\section*{Data and task}

Three silicon nanosheet transistors share the same sheet, insulator and source and drain junctions and differ in gate length. From their subthreshold swings we want the electrostatic scale length $\lambda$, the difference between drawn and electrical gate length, and the electrical thickness of the gate insulator.

The readings below are made up for this exercise and rounded as data are. The drain bias is low and the temperature is $T=358\pm1$ K. The swing $S$ is the gate voltage needed to change the current by a factor of ten.

\begin{center}
\begin{tabular}{ccc}
Device & Drawn length $L_{d}$ (nm) & Swing $S$ (mV per decade) \\
\hline
1 & 12 & 128.2 \\
2 & 16 & 97.0 \\
3 & 20 & 83.8
\end{tabular}
\end{center}

Each swing has a standard error $\sigma_S=0.3$ mV per decade, independent of the others. The temperature error is common to all three devices. The sheet thickness, also made up, is $t=6.0\pm0.1$ nm. Drawn lengths are taken as free of error. All uncertainties are standard deviations, carried through to first order.

The electrical length is $L=L_{d}-\Delta$, with one offset $\Delta$ for all devices. A single swing gives one equation for the two unknowns $\lambda$ and $\Delta$, so at least two lengths are needed. The third tests the model.

\section*{From the sheet to a scale length}

Let $x$ run from source to drain and $y$ across the sheet, with $y=0$ at mid-thickness. The body is undoped, and in the subthreshold range its mobile charge is left out of Poisson's equation. The sheet is treated as wide, with equal gates on its two faces, so the potential $\psi$ depends on $x$ and $y$ alone.

Write $\psi_g=V_G-V_0$ for the gate potential, where the constant $V_0$ contains the work-function offset. Across the sheet we assume a parabola,
\begin{equation}
\psi(x,y)=\psi_c(x)+\left[\psi_s(x)-\psi_c(x)\right]\left(\frac{2y}{t}\right)^2 ,
\end{equation}
where $\psi_c$ is the centre potential and $\psi_s$ the potential at either face. Laplace's equation, imposed on the centre line, becomes
\begin{equation}
\frac{d^2\psi_c}{dx^2}+\frac{8(\psi_s-\psi_c)}{t^2}=0 .
\end{equation}

Let the insulator have thickness $d$ and relative permittivity $\kappa_i$, and define $\tau=d/\kappa_i$. With $\kappa$ the relative permittivity of silicon and a uniform field across the insulator, continuity of the normal displacement at a face without interface charge gives
\begin{equation}
\frac{4\kappa(\psi_s-\psi_c)}{t}=\frac{\psi_g-\psi_s}{\tau} .
\end{equation}
Solving for $\psi_s$ and inserting it in the previous equation yields
\begin{equation}
\frac{d^2\psi_c}{dx^2}=\frac{\psi_c-\psi_g}{\lambda^2},
\qquad
\lambda^2=\frac{t^2}{8}+\frac{\kappa t\tau}{2} .
\label{eq:lambda}
\end{equation}
The first term comes from the potential drop inside the sheet, the second from the drop across the insulator.

\section*{From the barrier to the swing}

The junctions hold both ends of the channel at a potential $V_s$ that does not depend on the gate. In the limit of zero drain bias, the solution of Eq.~(\ref{eq:lambda}) with $\psi_c(0)=\psi_c(L)=V_s$ is
\begin{equation}
\psi_c(x)=\psi_g+(V_s-\psi_g)\,
\frac{\cosh[(x-L/2)/\lambda]}{\cosh[L/(2\lambda)]} .
\label{eq:profile}
\end{equation}
For $\psi_g<V_s$ the potential has its minimum at $x=L/2$. An electron has energy $-q\psi$, with $q>0$, so this minimum is the top of its barrier. Its response to the gate is
\begin{equation}
\frac{d\psi_{\min}}{dV_G}=1-\frac{1}{\cosh[L/(2\lambda)]} .
\label{eq:control}
\end{equation}
The subtracted term is the part of the control that source and drain keep.

We take thermionic emission of nondegenerate electrons over the centre-line barrier. The low-bias conductance is then $g=g_0\exp(q\psi_{\min}/kT)$, where $g_0$ does not depend on $V_G$. At fixed small drain bias the current is proportional to $g$, and the swing is
\begin{equation}
S=\frac{\ln 10}{d\ln g/dV_G}
=\frac{S_0}{1-1/\cosh[L/(2\lambda)]},
\qquad S_0=\frac{kT}{q}\ln 10 .
\label{eq:swing}
\end{equation}
At the measured temperature $S_0=71.03$ mV per decade.

The constant prefactor is a real condition. For diffusive transport with constant mobility and cross-section, $g$ is proportional to the inverse of $\int_0^L e^{-q\psi_c/kT}dx$. Differentiation gives
\begin{equation}
\frac{d\ln g}{dV_G}=\frac{q}{kT}
\left\langle 1-\frac{\cosh[(x-L/2)/\lambda]}{\cosh[L/(2\lambda)]}\right\rangle ,
\end{equation}
where the brackets denote an average with weight $e^{-q\psi_c/kT}$. The averaged function peaks at $x=L/2$, so its average lies below the value in Eq.~(\ref{eq:control}), and the diffusive swing lies above Eq.~(\ref{eq:swing}). The two agree in the limit where the weight is concentrated at the barrier top. The inference below uses the thermionic premise.

\section*{Turning the data into a straight line}

Equation~(\ref{eq:swing}) can be solved for the length ratio. Since $1/\cosh[L/(2\lambda)]=1-S_0/S$,
\begin{equation}
Y\equiv 2\,\mathrm{arcosh}\!\left(\frac{S}{S-S_0}\right)
=\frac{L}{\lambda}=\frac{L_{d}-\Delta}{\lambda} .
\label{eq:line}
\end{equation}
Plotted against drawn length, $Y$ is a straight line. Its slope is $1/\lambda$, and it crosses zero at $L_{d}=\Delta$.

The transformation stretches the errors unevenly. With $u=Y/2$, Eq.~(\ref{eq:swing}) gives
\begin{equation}
\frac{d\ln(S/S_0)}{du}=-\frac{1}{\cosh u\,\tanh(u/2)} .
\end{equation}
Because $S_0$ is proportional to $T$, a small change in swing or temperature therefore shifts $Y$ by
\begin{equation}
dY=-K\left(\frac{dS}{S}-\frac{dT}{T}\right),
\qquad
K=2\cosh u\,\tanh\frac{u}{2}
=2\left(\sinh u-\tanh\frac{u}{2}\right) .
\label{eq:gain}
\end{equation}
A swing read too high makes the device look shorter in units of $\lambda$. A temperature taken too high makes it look longer.

The random error of each point is $\sigma_Y=K\sigma_S/S$. The readings transform as follows.

\begin{center}
\begin{tabular}{cccc}
Device & $Y$ & $K$ & $\sigma_Y$ \\
\hline
1 & 2.894 & 2.78 & 0.0065 \\
2 & 3.985 & 5.68 & 0.0176 \\
3 & 5.138 & 11.26 & 0.0403
\end{tabular}
\end{center}

The growth of $\sigma_Y$ with length follows from Eq.~(\ref{eq:gain}). The function $f(u)=\sinh u-\tanh(u/2)$ has $f(0)=0$, $f'(0)=1/2$ and
\begin{equation}
f''(u)=\sinh u+\frac{\tanh(u/2)}{2\cosh^2(u/2)}>0
\qquad (u>0) .
\end{equation}
Hence $K=2f$ rises with $u$, while $S$ falls. At equal $\sigma_S$, a longer gate gives a less certain $Y$.

The same result settles what one device could tell if $\Delta$ were known. Then $d\lambda/\lambda=-dY/Y$, and a relative swing error is multiplied by $K/Y=f(u)/u$. This factor also rises with $u$, because $f$ is convex and starts from zero. It is 0.96 for device 1 and 2.19 for device 3.

\section*{The weighted fit}

Each point receives the weight $w_i=1/\sigma_{Y,i}^2$, computed once from the readings and then held fixed. Define
\begin{equation}
W=\sum_i w_i,\quad
\bar L=\frac{1}{W}\sum_i w_iL_{d,i},\quad
\bar Y=\frac{1}{W}\sum_i w_iY_i,\quad
Q=\sum_i w_i(L_{d,i}-\bar L)^2 .
\end{equation}
Minimising the weighted sum of squared residuals gives the slope $m$ and from it both parameters:
\begin{equation}
m=\frac{1}{Q}\sum_i w_i(L_{d,i}-\bar L)Y_i,
\qquad
\lambda=\frac{1}{m},
\qquad
\Delta=\bar L-\lambda\bar Y .
\label{eq:fit}
\end{equation}
The data yield $\lambda=3.62$ nm and $\Delta=1.53$ nm.

Putting these values back into Eq.~(\ref{eq:swing}) reproduces swings of 128.2, 96.8 and 84.1 mV per decade. In the variable $Y$, each residual is smaller than its standard error. The weighted sum of squared residuals is $\chi^2=1.29$, with three data and two fitted parameters. For independent normal errors and a correct straight line, a larger value occurs with probability $\mathrm{erfc}\sqrt{\chi^2/2}=0.26$. At the five-percent level the readings do not contradict the model.

The drawn length $L_{d}$ is varied in the figure, which shows the transformed readings $Y$ at $T=358$ K and the fitted line with $\lambda=3.62$ nm held fixed. The three points lie close to the line, and its extrapolation to shorter gates crosses zero at $L_{d}=\Delta=1.53$ nm.

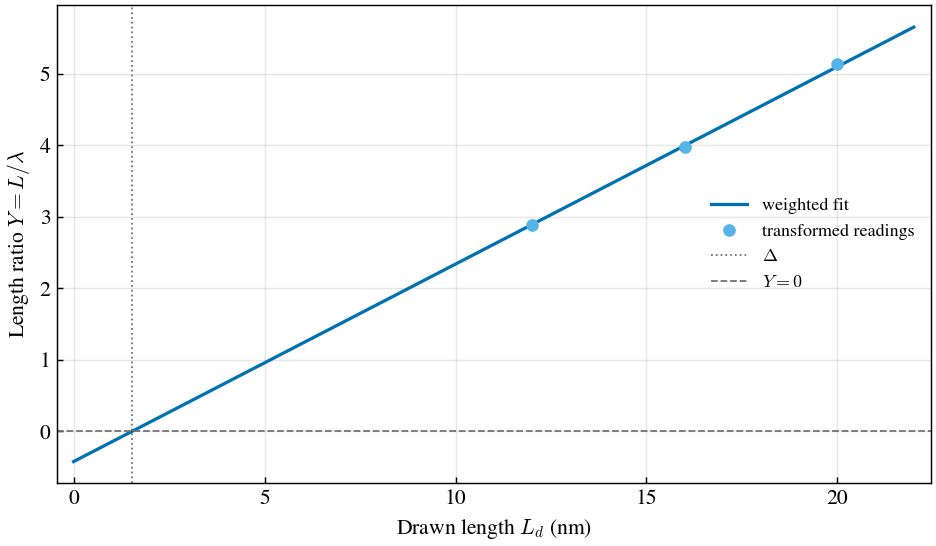

\section*{How the errors reach the parameters}

\subsection*{Random swing errors}

With these weights, $\bar Y$ and $m$ have variances $1/W$ and $1/Q$ and zero covariance. Differentiating Eq.~(\ref{eq:fit}) gives
\begin{equation}
d\lambda=-\lambda^2\,dm,
\qquad
d\Delta=-\lambda\,d\bar Y+\bar Y\lambda^2\,dm ,
\label{eq:diff}
\end{equation}
and therefore
\begin{equation}
\sigma_{\lambda}^2=\frac{\lambda^4}{Q},
\qquad
\sigma_{\Delta}^2=\frac{\lambda^2}{W}+\frac{\bar Y^2\lambda^4}{Q},
\qquad
\mathrm{cov}(\lambda,\Delta)=-\frac{\bar Y\lambda^4}{Q} .
\end{equation}
The random parts are 0.046 nm for $\lambda$ and 0.144 nm for $\Delta$.

The contribution of one reading follows from Eqs.~(\ref{eq:gain}) and~(\ref{eq:fit}):
\begin{equation}
\frac{\partial\lambda}{\partial S_i}
=\lambda^2\,\frac{w_i(L_{d,i}-\bar L)}{Q}\,\frac{K_i}{S_i} .
\end{equation}
If one swing is read 1 mV per decade too high, $\lambda$ shifts by -0.055, 0.105 or 0.100 nm for devices 1, 2 and 3. The first shift is negative because device 1 lies below the weighted mean length.

\subsection*{The common temperature error}

The temperature moves all three points together, so its effects must be added with their signs before squaring. Equation~(\ref{eq:gain}) gives
\begin{equation}
dm=\frac{dT}{T}\,\frac{1}{Q}\sum_i w_i(L_{d,i}-\bar L)K_i,
\qquad
d\bar Y=\frac{dT}{T}\,\frac{1}{W}\sum_i w_iK_i .
\end{equation}
Through Eq.~(\ref{eq:diff}), a temperature higher by 1 K changes $\lambda$ by -0.032 nm and $\Delta$ by 0.065 nm. Averaging more swing readings at the same misread temperature leaves this contribution in place.

The swing and temperature errors are independent, so their variances add:
\begin{equation}
\lambda=3.62\pm0.06\ \mathrm{nm},
\qquad
\Delta=1.53\pm0.16\ \mathrm{nm} .
\end{equation}

\subsection*{The length ratio of device 2}

The fitted ratio at drawn length $L_{d,2}$ is $\bar Y+m(L_{d,2}-\bar L)$. Its random variance is
\begin{equation}
\sigma_{L/\lambda}^2=\frac{1}{W}+\frac{(L_{d,2}-\bar L)^2}{Q} .
\end{equation}
The temperature shift is found by inserting $d\bar Y$ and $dm$ in the fitted ratio. Together they give
\begin{equation}
\left(\frac{L}{\lambda}\right)_2=4.00\pm0.02 .
\end{equation}
Combining the errors of $\lambda$ and $\Delta$ as if they were independent would give an uncertainty of 0.08, more than twice as large. The difference is their negative covariance: a larger $\lambda$ comes with a smaller $\Delta$, hence a larger $L$, and the two changes partly cancel in the quotient.

\section*{The gate insulator}

With $\lambda$ known, Eq.~(\ref{eq:lambda}) gives the insulator parameter
\begin{equation}
\tau=\frac{2D}{\kappa t},
\qquad
D=\lambda^2-\frac{t^2}{8} .
\end{equation}
For silicon we use the compiled static dielectric constant $\kappa=11.7$ (Ioffe Institute, 300 K). We assume that this value holds in the sheet at 358 K and assign it no error.

Logarithmic differentiation shows how the two remaining uncertainties enter:
\begin{equation}
\frac{d\tau}{\tau}
=\frac{2\lambda^2}{D}\,\frac{d\lambda}{\lambda}
-\frac{\lambda^2+t^2/8}{D}\,\frac{dt}{t} .
\end{equation}
The factors are 3.05 for the scale length and 2.05 for the thickness. Subtracting $t^2/8$ from $\lambda^2$ makes the first factor larger than 2. The thickness measurement is independent of the swings and the temperature, so the squared contributions add, with the result
\begin{equation}
\tau=\frac{d}{\kappa_i}=0.245\pm0.014\ \mathrm{nm} .
\end{equation}

This number is the insulator thickness divided by its relative permittivity. The swings do not separate the two factors, because $d$ and $\kappa_i$ enter the model through their quotient. An independent measurement of $d$ would turn $\tau$ into a permittivity, $\kappa_i=d/\tau$, within the same model.